# Why does secondary fluorescence across a boundary go as $\tfrac14E_2(\mu d)$?

## Question

An electron beam rests on germanium at a distance $d$ from a thick nickel germanide region, and the boundary is perpendicular to the surface. The electrons stop in the germanium. The Ge K photons they produce can cross into the germanide and excite Ni K radiation there, so the spectrum shows nickel although the probed spot contains none.

For a point source and the same attenuation coefficient $\mu$ on both sides, the number of fluorescent photons per primary photon is supposed to be $\tfrac14E_2(\mu d)\,wp$, with $p$ the fraction of absorptions that ionise the shell and $w$ its yield. How is this derived? Where does the $\tfrac14$ come from, what changes if the two sides attenuate differently, and how much of the false signal reaches the detector?

## Answer

The $\tfrac14$ is the fraction of all emission directions that lead into the second material. The function $E_2$ is the probability of surviving as far as the boundary, averaged over those directions. I keep separate attenuation coefficients for the two sides, so that equal attenuation follows as a special case.

### Premises

Call the material under the beam A and the fluorescing material B.

1. **Geometry.** The surface is the plane $z=0$, and $z$ is the depth, with vacuum at $z<0$. Material A fills $x<d$ and B fills $x>d$. Both extend without limit in depth, along $y$, and away from the boundary.
2. **Source.** The primary photons have a single energy and are emitted isotropically from the origin, a point on the surface of A. "Per primary photon" means per photon emitted into the full solid angle $4\pi$.
3. **Transport.** Photons travel in straight lines and are removed by photoabsorption, following the Beer–Lambert law. The linear coefficients at the primary energy are $\mu_A>0$ and $\mu_B>0$. Scattering, and reflection or refraction at the interfaces, are left out of the model.
4. **Conversion.** The element of interest is present in B and absent from A, and the primary energy lies above the edge of its chosen shell. A fraction $p$ of the absorptions in B ionises that shell. Each such vacancy gives a fluorescent photon with probability $w$, emitted isotropically.
5. **What is counted.** The signal consists of the photons from vacancies made directly by the primary line. Excitation by electrons, by bremsstrahlung or by other fluorescent lines is left out.

Let B contain atoms of kind $j$ with number density $n_j$ and photoabsorption cross-section $\sigma_j$. Each absorption channel takes a share proportional to its contribution to $\mu_B$, so for the K shell of nickel

$$\mu_B=\sum_j n_j\sigma_j,\qquad p=\frac{n_{\mathrm{Ni}}\,\sigma_{\mathrm{Ni,K}}}{\mu_B},$$

where $\sigma_{\mathrm{Ni,K}}$ is the partial cross-section of that shell. Thus $p$ includes both the competition from the other elements and the competition from the other shells of nickel. The yield $w$ covers all lines of the shell.

The exponential integrals are defined by

$$E_n(a)=\int_1^\infty \frac{e^{-at}}{t^n}\,dt. \tag{1}$$

### Step 1: Which directions lead into B

Take the polar axis along $x$, the normal to the boundary. Let $u$ be the cosine of the polar angle and $\varphi$ the azimuth, measured from $y$ towards $z$. The direction of a photon is then

$$\mathbf n=\left(u,\ \sqrt{1-u^2}\cos\varphi,\ \sqrt{1-u^2}\sin\varphi\right),$$

and isotropy gives the probability $du\,d\varphi/4\pi$ to each element of direction.

A ray enters B if it heads towards the boundary, $u>0$, and also into the specimen, $n_z>0$, which means $0<\varphi<\pi$. These directions fill the solid angle

$$\int_0^\pi d\varphi\int_0^1du=\pi,$$

a quarter of $4\pi$. Half of the photons leave into the vacuum, and half of the remainder head away from B.

### Step 2: The fate of one ray

At path length $s$ a photon is at $x=us$, so it meets the boundary at $s_0=d/u$. It gets there with probability $e^{-\mu_As_0}$. It then survives to $s>s_0$ with probability $e^{-\mu_B(s-s_0)}$, and is absorbed in the next element $ds$ with probability $\mu_B\,ds$. The product of the three is

$$dq=\mu_B\,e^{-\mu_As_0}\,e^{-\mu_B(s-s_0)}\,ds. \tag{2}$$

Both $x$ and $z$ increase along the ray, so a ray that has entered B stays in B, and $s$ runs to infinity:

$$q(u)=e^{-\mu_As_0}\int_{s_0}^\infty\mu_B\,e^{-\mu_B(s-s_0)}\,ds=e^{-\mu_Ad/u}. \tag{3}$$

The coefficient $\mu_B$ has dropped out. It fixes where in B the photon is absorbed, while the total probability of absorption in B equals the probability of arriving there.

### Step 3: The sum over directions

Put $a=\mu_Ad$. The probability that a primary photon is absorbed in B is (3) summed over the directions of Step 1:

$$P=\frac1{4\pi}\int_0^\pi d\varphi\int_0^1e^{-a/u}\,du=\frac14\int_0^1e^{-a/u}\,du.$$

Substitute $t=1/u$, so that $du=-dt/t^2$ and the limits $u=0$ and $u=1$ become $t=\infty$ and $t=1$. By definition (1),

$$P=\frac14\int_1^\infty\frac{e^{-at}}{t^2}\,dt=\frac14E_2(a). \tag{4}$$

By premise 4, each absorption in B gives on average $pw$ fluorescent photons. The number made in B per primary photon is therefore

$$\boxed{\,Y=\tfrac14\,E_2(\mu_Ad)\,w\,p\,} \tag{5}$$

For $\mu_A=\mu_B=\mu$ this is the formula in the question. Under premises 1–5 it also holds for unequal coefficients, with $\mu$ taken as the coefficient of **A** for the **primary** radiation. The properties of B enter through $w$ and $p$.

### Step 4: A check by integrating over the volume

For equal coefficients the flux per primary photon at distance $r$ from the source is $e^{-\mu r}/4\pi r^2$ throughout the specimen. The absorption probability per unit volume is $\mu$ times this flux.

Cut B into slices parallel to the boundary. The slice at $x$ is a half-plane, which divides into half-rings of radius $\rho$ and area $\pi\rho\,d\rho$. Since $r^2=x^2+\rho^2$, we have $\rho\,d\rho=r\,dr$ at fixed $x$, and

$$\frac{dP}{dx}=\int_x^\infty\frac{\mu\,e^{-\mu r}}{4\pi r^2}\,\pi r\,dr=\frac\mu4E_1(\mu x),$$

where the last step uses $r=xt$. Differentiating (1) under the integral sign gives $E_2'=-E_1$, and $E_2$ vanishes at infinity. Hence

$$P=\frac\mu4\int_d^\infty E_1(\mu x)\,dx=\frac14E_2(\mu d),$$

in agreement with (4).

### Step 5: The dependence on distance

Because $E_2'=-E_1<0$, the signal falls monotonically with $d$. Its largest value is the limit at the boundary, where $E_2(0)=1$ and $Y=wp/4$.

For small $a$, integrate (1) by parts to get $E_2(a)=e^{-a}-aE_1(a)$. Inserting the series $E_1(a)=-\gamma-\ln a+O(a)$, with $\gamma$ Euler's constant, gives

$$E_2(a)=1+a\,(\ln a+\gamma-1)+O(a^2).$$

The profile thus leaves the boundary with a logarithmically divergent slope.

For large $a$, put $t=1+v$ in (1):

$$E_2(a)=e^{-a}\int_0^\infty\frac{e^{-av}}{(1+v)^2}\,dv.$$

For $v>0$ we have $1<1+v<e^v$, so $e^{-2v}<(1+v)^{-2}<1$. Integrating these bounds gives

$$\frac{e^{-a}}{a+2}<E_2(a)<\frac{e^{-a}}{a}.$$

The ratio of the two bounds tends to 1, so $Y$ approaches $wp\,e^{-a}/4a$ far from the boundary. The reach of the false signal is set by the X-ray attenuation length $1/\mu_A$.

### Step 6: What reaches the detector

Equation (5) counts the photons generated. To count those that escape, add two premises. The fluorescent radiation has a single attenuation coefficient $\mu_f$ in B. The detector is small and distant, and lies at take-off angle $\psi$ above the surface in a direction parallel to the boundary plane.

The exit path from depth $z$ then lies in B and has length $z/\sin\psi$. Its transmission is $e^{-\chi z}$, with $\chi=\mu_f/\sin\psi$. Along a primary ray $z=n_zs$, so weighting (2) with the transmission gives

$$\int_{s_0}^\infty\mu_B\,e^{-\mu_As_0-\mu_B(s-s_0)-\chi n_zs}\,ds=\frac{\mu_B}{\mu_B+\chi n_z}\,e^{-(\mu_A+\chi n_z)s_0}.$$

The primary photons that go straight to the detector start on the surface and are not attenuated. Both emissions are isotropic, so the solid angle of the detector cancels in their ratio. With $g=\chi/\mu_B$ and $n_z=\sqrt{1-u^2}\sin\varphi$, the ratio of fluorescent to primary photons arriving at the detector is

$$R=\frac{wp}{4\pi}\int_0^\pi d\varphi\int_0^1du\;\frac{\exp\left[-(a+\chi d\,n_z)/u\right]}{1+g\,n_z}. \tag{6}$$

For $\chi=0$ this reduces to (5). For $\chi>0$ the integrand is smaller than $e^{-a/u}$, so $R<Y$.

At $d=0$ the integrand depends on direction through $n_z$ alone. Taking $z$ as the polar axis, the same quarter of the sphere is covered by $0<n_z<1$ and an azimuthal range of $\pi$. Therefore

$$R(0)=\frac{wp}{4}\int_0^1\frac{dn_z}{1+g\,n_z}=\frac{wp}{4}\,\frac{\ln(1+g)}{g}. \tag{7}$$

### Numerical illustration: Ge K exciting Ni K

Let A stand for germanium and B for a thick nickel germanide region, with Ge K treated as one line above the Ni K edge. The following round values are assumed parameters of a model system, and the results are those of the model:

- Ge K in A: $\mu_A$ = 200 cm⁻¹, an attenuation length of 50 µm.
- Ge K in B: $\mu_B$ = 1000 cm⁻¹.
- Ni K in B: $\mu_f$ = 600 cm⁻¹.
- Fraction of absorptions in B that ionise the Ni K shell: $p$ = 0.7.
- Ni K fluorescence yield: $w$ = 0.4.

For a take-off angle of 40° these give $g$ = 0.933. In the table, $Y$ comes from (5), and $R$ from (7) in the first row and from numerical integration of (6) in the others.

| $d$ (µm) | $\mu_Ad$ | $E_2(\mu_Ad)$ | Generated, $Y$ (%) | At the detector, $R$ (%) | $R/Y$ |
|---|---|---|---|---|---|
| limit 0 | 0 | 1 | 7 | 4.94 | 0.71 |
| 5 | 0.10 | 0.723 | 5.06 | 2.46 | 0.49 |
| 20 | 0.40 | 0.389 | 2.73 | 0.847 | 0.31 |
| 50 | 1.0 | 0.148 | 1.04 | 0.209 | 0.20 |
| 100 | 2.0 | 0.0375 | 0.263 | 0.0363 | 0.14 |

The escaping fraction $R/Y$ falls down the table: a ray of given direction enters B at depth $d\,n_z/u$, so its fluorescence starts deeper as the source moves away.

With the beam 5 µm from the boundary, the detector receives Ni K photons at 2.46 % of the Ge K rate, although there is no nickel at the source. Solving (5) for $Y$ = 0.1 % gives $\mu_Ad$ = 2.76, or $d$ = 138 µm. Since $Y$ falls monotonically and $R<Y$, the false Ni K signal of the model stays below 0.1 % of the Ge K signal at all larger distances.

Step 5 gave the dependence on distance, which the figure shows on a logarithmic scale for $\mu_A$ = 200 cm⁻¹, $p$ = 0.7 and $w$ = 0.4. The generated signal $Y$ drops steeply from 7 % at the boundary, then approaches its nearly exponential lower bound $wp\,e^{-a}/[4(a+2)]$, with $a=\mu_Ad$, and crosses 0.1 % at 138 µm. The points are the tabulated values of $R$ for a take-off angle of 40°, which lie further below $Y$ as the source moves away.

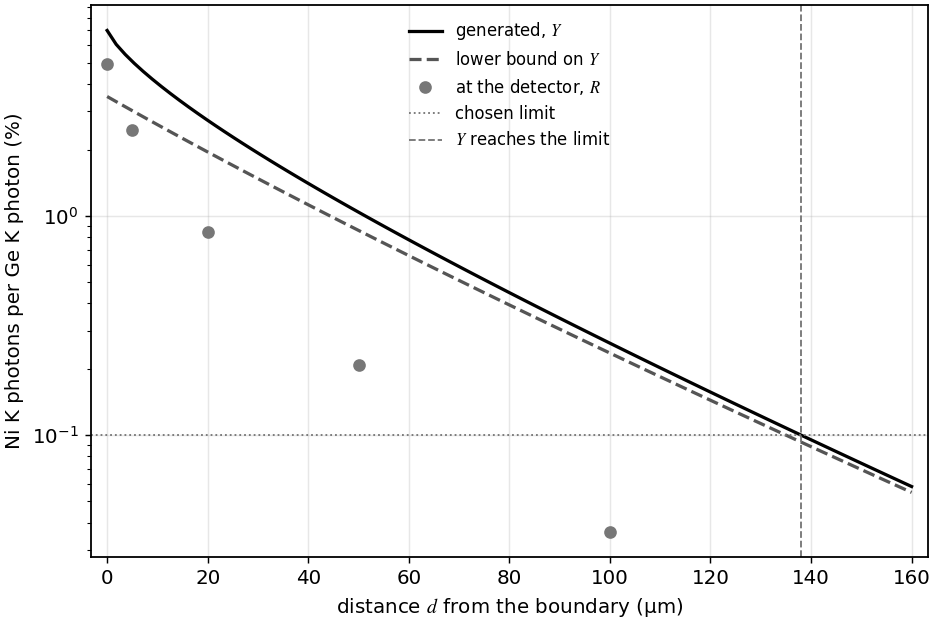

